# Sheet resistance at the centre of a circular film

**Conventions.** A conducting film of uniform thickness $t$ and isotropic resistivity $\rho$ lies on an insulator. The contacts are points in the plane of the film and reach through its thickness, so the current flows parallel to the surface and is the same at every depth. The sheet current density $\mathbf K$ is the current per unit width. With $\mathbf K=t\mathbf J$ and $\mathbf E=\rho\mathbf J$, Ohm's law reads

$$\mathbf E=-\nabla\varphi=R_s\mathbf K,\qquad R_s=\rho/t .$$

Four contacts, numbered 1 to 4 from left to right, stand on the $x$ axis at equal spacing $s$. A steady current $I$ enters the film at contact 1 and leaves it at contact 4. Contacts 2 and 3 draw no current, and the measured voltage is $V=\varphi_2-\varphi_3$. The disc has radius $a$, diameter $D=2a$ and an insulating rim. Its centre is the origin.

## Problem 1. The unbounded sheet

(a) Find the potential of one contact that feeds a current $I$ into an unbounded sheet.

(b) Find $V$ for the four contacts on that sheet.

**Solution.**

(a) By symmetry the current spreads radially. Every circle of radius $r$ around the contact is crossed by the whole current, so $2\pi r K_r=I$ and

$$K_r=\frac{I}{2\pi r},\qquad \frac{d\varphi}{dr}=-\frac{IR_s}{2\pi r},\qquad \varphi=-\frac{IR_s}{2\pi}\ln\frac{r}{r_0}.$$

The length $r_0$ sets the zero of potential. A contact that removes the current $I$ has the same potential with the opposite sign.

(b) Away from the contacts, charge conservation gives $\nabla\cdot\mathbf K=0$, hence $\nabla^2\varphi=0$. This equation is linear, so the potentials of source and sink add. With $r_1$ and $r_4$ the distances from contacts 1 and 4,

$$\varphi=\frac{IR_s}{2\pi}\ln\frac{r_4}{r_1}.$$

At contact 2 the distances are $r_1=s$ and $r_4=2s$. At contact 3 they are exchanged. Therefore

$$\varphi_2=\frac{IR_s}{2\pi}\ln2,\qquad \varphi_3=-\varphi_2,\qquad V=\frac{IR_s}{\pi}\ln 2 .$$

The unbounded sheet thus obeys $R_s=(\pi/\ln2)\,V/I$, with $\pi/\ln 2=$ 4.532. The spacing has dropped out, because the sheet offers no other length with which to compare it.

## Problem 2. The image of a contact in the rim

A source stands at distance $b$ from the centre of the disc, with $0<b<a$. A second source of equal strength and sign is placed on the same ray at distance $b'=a^2/b$. Show that the two together send a uniform radial current density through the circle $r=a$, and find its value.

**Solution.** Let $\theta$ be the angle between the position vector and the ray that carries the sources. For the real source the squared distance is $r^2-2rb\cos\theta+b^2$, so

$$\frac{\partial}{\partial r}\ln|\mathbf r-\mathbf b|=\frac{r-b\cos\theta}{r^2-2rb\cos\theta+b^2}.$$

On the rim write $Q=a^2-2ab\cos\theta+b^2$. The real source contributes $(a-b\cos\theta)/Q$.

For the image, the squared distance on the rim is

$$a^2-\frac{2a^3}{b}\cos\theta+\frac{a^4}{b^2}=\frac{a^2}{b^2}\,Q ,$$

and its contribution is

$$\frac{a-(a^2/b)\cos\theta}{(a^2/b^2)\,Q}=\frac{b^2/a-b\cos\theta}{Q}.$$

The sum of the two contributions is

$$\frac{a-2b\cos\theta+b^2/a}{Q}=\frac{Q/a}{Q}=\frac1a .$$

The angle has cancelled. Since $K_r=-(1/R_s)\,\partial\varphi/\partial r$ and each source has the potential of Problem 1, the radial current density at the rim is

$$K_r(a)=\frac{I}{2\pi a}.$$

Over the circumference $2\pi a$ this adds up to $I$. That is the current fed in by the one source inside the circle; the image lies outside because $b'>a$. A sink with its own image gives $-I/(2\pi a)$, again independent of angle.

## Problem 3. The potential in the disc

Contacts 1 and 4 stand at $x=-p$ and $x=p$, with $0<p<a$.

(a) Construct a potential that satisfies all conditions in the disc.

(b) Show that it is unique up to a constant.

(c) Check the normalisation by finding the current that crosses the diameter $x=0$.

**Solution.**

(a) Give each current contact its image at distance $p'=a^2/p$. With $r_1,r_4$ the distances from the contacts and $r_1',r_4'$ those from their images,

$$\varphi=\frac{IR_s}{2\pi}\ln\frac{r_4\,r_4'}{r_1\,r_1'} .$$

Inside the disc this function obeys Laplace's equation except at the two contacts, since the images lie outside. Near each contact it has the logarithmic singularity that belongs to the current $\pm I$. At the rim, Problem 2 gives $K_r=I/(2\pi a)-I/(2\pi a)=0$, as the insulating edge demands.

(b) Let $w$ be the difference of two potentials that meet these conditions. The singularities cancel, so $\nabla^2w=0$ throughout the disc, and $\partial w/\partial r=0$ on the rim. Green's first identity gives

$$\int_{\rm disc}|\nabla w|^2\,dA=\oint_{\rm rim}w\,\frac{\partial w}{\partial r}\,d\ell=0 .$$

Hence $\nabla w=0$, and $w$ is a constant. A constant does not change $V$.

(c) At the point $(0,y)$ a source at $-p$ gives the $x$ component $K_x=(I/2\pi)\,p/(p^2+y^2)$. The sink at $+p$ gives the same amount in the same direction. The images act likewise with $p'$, so

$$K_x(0,y)=\frac{I}{\pi}\left[\frac{p}{p^2+y^2}+\frac{p'}{p'^2+y^2}\right].$$

Integration from $y=-a$ to $y=a$ yields

$$\frac{2I}{\pi}\left[\arctan\frac ap+\arctan\frac a{p'}\right]
=\frac{2I}{\pi}\left[\arctan\frac ap+\arctan\frac pa\right]=I ,$$

because $a/p'=p/a$ and the arctangents of a positive number and of its reciprocal add up to $\pi/2$. The whole current crosses the diameter, as charge conservation requires.

## Problem 4. The centred four-point probe

The midpoint of the probe coincides with the centre of the disc, and $D>3s$. Express $R_s$ through $V$, $I$, $D$ and $s$.

**Solution.** The current contacts stand at $p=3s/2$ from the centre. Their images are at

$$p'=\frac{a^2}{p}=\frac{D^2/4}{3s/2}=\frac{D^2}{6s}.$$

Contact 2 is at $x=-s/2$. Its distances are

$$r_1=s,\qquad r_4=2s,\qquad r_1'=p'-\frac s2,\qquad r_4'=p'+\frac s2 .$$

At contact 3 the roles of source and sink are exchanged, so $\varphi_3=-\varphi_2$ and

$$V=2\varphi_2=\frac{IR_s}{\pi}\left[\ln2+\ln\frac{p'+s/2}{p'-s/2}\right].$$

Multiplying numerator and denominator of the last fraction by $6s$ turns it into $(D^2+3s^2)/(D^2-3s^2)$. Division by $s^2$ and solution for $R_s$ give

$$\boxed{R_s=\frac VI\;\frac{\pi}{\ln 2+\ln\!\left[(D/s)^2+3\right]-\ln\!\left[(D/s)^2-3\right]}}$$

The condition $D>3s$ places all four contacts inside the rim and makes the argument of the last logarithm positive.

## Problem 5. The correction factor

Write $R_s=F\,V/I$ with $F=\pi/L$, and let $u=(s/D)^2$.

(a) Between which values does $F$ lie?

(b) Find $F$ to first order in $u$.

(c) For which $D/s$ does the formula of the unbounded sheet overestimate $R_s$ by a given fraction $\varepsilon$?

(d) How does a small relative error of $D$ enter $R_s$ when $s$ is fixed?

**Solution.**

(a) In terms of $u$,

$$L(u)=\ln2+\ln\frac{1+3u}{1-3u},\qquad \frac{dL}{du}=\frac{3}{1+3u}+\frac{3}{1-3u}=\frac{6}{1-9u^2}.$$

The condition $D>3s$ means $0<u<1/9$, where the derivative is positive. So $L$ grows with $u$, and $F$ falls. For $u\to0$ the unbounded sheet returns, $F\to\pi/\ln2$. For $u\to1/9$ the fraction tends to $(4/3)/(2/3)=2$, so $L\to2\ln2$. Hence

$$\frac{\pi}{2\ln2}<F<\frac{\pi}{\ln2}.$$

At the lower limit the outer contacts reach the rim and merge with their images. Each then acts as a source or sink of doubled strength, and the voltage is twice that of the unbounded sheet.

| $D/s$ | $F$ |
|---|---|
| 3 (limit) | 2.266 |
| 4 | 2.929 |
| 6 | 3.652 |
| 10 | 4.171 |
| $\infty$ (limit) | 4.532 |

(b) At $u=0$ one has $L=\ln2$ and $dL/du=6$. With $dF/du=-\pi L^{-2}\,dL/du$,

$$F=\frac{\pi}{\ln 2}\left[1-\frac{6}{\ln2}\,\frac{s^2}{D^2}+O\!\left(\frac{s^4}{D^4}\right)\right].$$

(c) The unbounded formula gives $(\pi/\ln2)V/I$ in place of $(\pi/L)V/I$. The ratio of the two is $L/\ln2=1+\varepsilon$, so

$$\ln\frac{1+3u}{1-3u}=\varepsilon\ln2 .$$

The left side equals $2\,\mathrm{artanh}(3u)$. Therefore $3u=\tanh(\tfrac12\varepsilon\ln2)$ and

$$\frac Ds=\sqrt{\frac{3}{\tanh(\tfrac12\varepsilon\ln 2)}} .$$

For $\varepsilon=$ 1 % this is $D/s=$ 29.4. Since $L$ falls as $D/s$ grows, a larger ratio gives a smaller overestimate.

The plot below shows $F$ for the centred probe as a function of $D/s$, with the first-order expansion of (b) and the constant value of the unbounded sheet. The expansion falls well below the full result near $D/s=3$ and joins it as the disc grows. The vertical line marks the ratio at which the formula of the unbounded sheet overestimates $R_s$ by 1 %.

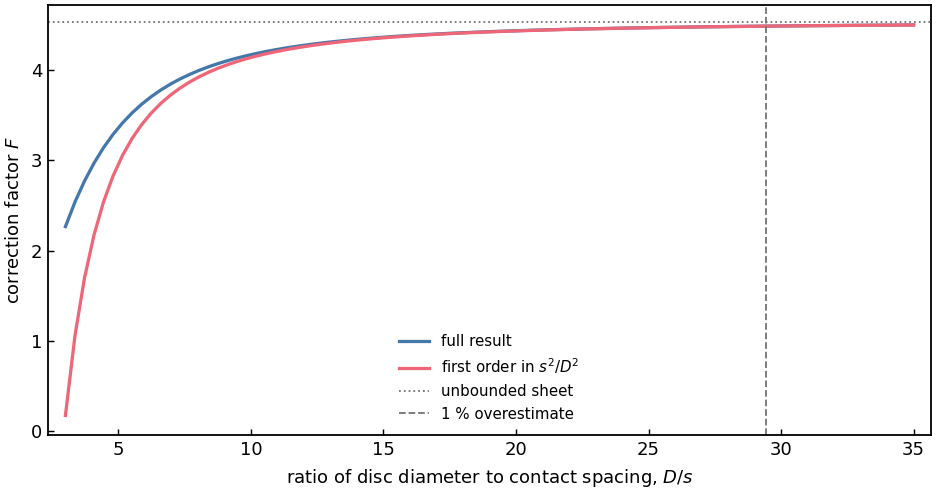

(d) At fixed $s$, $du/d\ln D=-2u$. With $\ln F=\ln\pi-\ln L$,

$$\frac{d\ln R_s}{d\ln D}=\frac{12u}{(1-9u^2)\,L(u)} .$$

The derivative is positive: a diameter taken too large makes the calculated sheet resistance too large.

## Problem 6. A probe displaced along its own line

The midpoint of the probe is at $x=\delta$, with $|\delta|<3s/2$ and $|\delta|+3s/2<a$.

(a) Find the voltage.

(b) Find the leading relative error of $R_s$ when the centred formula is used.

**Solution.**

(a) The contacts are at

$$x_1=\delta-\tfrac32s,\quad x_2=\delta-\tfrac12s,\quad x_3=\delta+\tfrac12s,\quad x_4=\delta+\tfrac32s .$$

The image of current contact $k$ is at $a^2/x_k$. Its distance from a point $x$ on the axis inside the disc is $(a^2-x\,x_k)/|x_k|$. The factors $|x_k|$ do not depend on $x$ and cancel in $\varphi_2-\varphi_3$. The argument of Problem 3 holds for any two current contacts in the disc, so

$$V=\frac{IR_s}{2\pi}\left[2\ln2+\ln\frac{(a^2-x_2x_4)(a^2-x_1x_3)}{(a^2-x_1x_2)(a^2-x_3x_4)}\right].$$

Define $A=a^2-\delta^2+\tfrac34s^2$ and $B=a^2-\delta^2-\tfrac34s^2$. The four brackets are then

$$a^2-x_2x_4=A-\delta s,\qquad a^2-x_1x_3=A+\delta s,$$
$$a^2-x_1x_2=B+2\delta s,\qquad a^2-x_3x_4=B-2\delta s .$$

The voltage becomes $V=(IR_s/\pi)\,L_\delta$ with

$$L_\delta=\ln2+\frac12\ln\frac{A^2-\delta^2s^2}{B^2-4\delta^2s^2}.$$

At $\delta=0$ this is the $L$ of Problem 4.

(b) $L_\delta$ depends on $\delta^2$, so there is no linear term. Let $P=a^2+\tfrac34s^2$ and $M=a^2-\tfrac34s^2$. To first order in $\delta^2$,

$$\tfrac12\ln(A^2-\delta^2s^2)=\ln P-\delta^2\left(\frac1P+\frac{s^2}{2P^2}\right),$$
$$\tfrac12\ln(B^2-4\delta^2s^2)=\ln M-\delta^2\left(\frac1M+\frac{2s^2}{M^2}\right).$$

Subtraction gives $L_\delta=L_0+c\,\delta^2+O(\delta^4)$ with

$$c=\frac1M-\frac1P+\frac{2s^2}{M^2}-\frac{s^2}{2P^2}.$$

Because $M<P$, the first term exceeds the second and the third exceeds the fourth, so $c>0$. The true value is $(\pi/L_\delta)V/I$, while the centred formula returns $(\pi/L_0)V/I$. Its relative error is

$$\eta=\frac{L_\delta}{L_0}-1=\frac{c\,\delta^2}{L_0}+O(\delta^4).$$

A small displacement along the probe line therefore makes the centred formula overestimate $R_s$.

## Problem 7. A lithographically defined copper disc

A copper film of thickness 100 nm on an insulator is patterned into a disc of diameter 100 µm. A collinear probe with spacing 10 µm is centred on it. The current is 2 mA. The voltage between the inner contacts reads 0.108 mV, and after reversal of the current it reads −0.104 mV. These readings are data of the exercise. The film and its contacts are taken to meet the conventions stated at the start.

(a) Remove a constant voltage offset from the readings.

(b) Find $R_s$ and $\rho$.

(c) What would the formula of the unbounded sheet give, and which spacing would reduce its error to 1 %?

(d) The diameter used in the formula is too large by 1 µm. Estimate the error of $R_s$.

(e) The probe is displaced by 5 µm along its own line. Find the corrected $R_s$ for the same readings.

**Solution.**

(a) Let $V_0$ be the offset. The readings are $V_+=RI+V_0$ and $V_-=-RI+V_0$, where $R=V/I$ is the wanted ratio. Subtraction removes $V_0$:

$$R=\frac{V_+-V_-}{2I}.$$

The result is $R=$ 0.0530 Ω. Half the sum of the readings gives the offset, $V_0=$ 0.00200 mV.

(b) The ratio of lengths is $D/s=$ 10, which satisfies $D>3s$. The denominator of the boxed formula is $L_0=$ 0.7532, of which $\ln2=$ 0.6931 belongs to the unbounded sheet and 0.0600 to the rim. The correction factor is $F=\pi/L_0=$ 4.171, and

$$R_s=F\,R .$$

This gives $R_s=$ 0.2211 Ω per square. The resistivity of this film follows from $\rho=R_st$ as 22.1 nΩ m.

(c) With $\pi/\ln2$ in place of $F$ the same readings would give 0.2402 Ω per square, which is too large by 8.66 %. By Problem 5(c), an overestimate of 1 % requires $D/s=$ 29.4. On this disc that corresponds to a spacing of 3.40 µm. The given spacing is larger, so the rim correction is needed to stay within that tolerance.

(d) Problem 5(d) with $u=(s/D)^2$ gives $d\ln R_s/d\ln D=$ 0.159. To first order, the stated error of the diameter makes $R_s$ too large by 0.159 %.

(e) With $a=D/2$, the expression of Problem 6(a) yields $L_\delta=$ 0.7544. The corrected value is

$$R_s=\frac{\pi}{L_\delta}\,R ,$$

which equals 0.2207 Ω per square. The centred formula overestimates it by $\eta=$ 0.170 %. The leading term $c\,\delta^2/L_0$ of Problem 6(b) gives 0.168 %.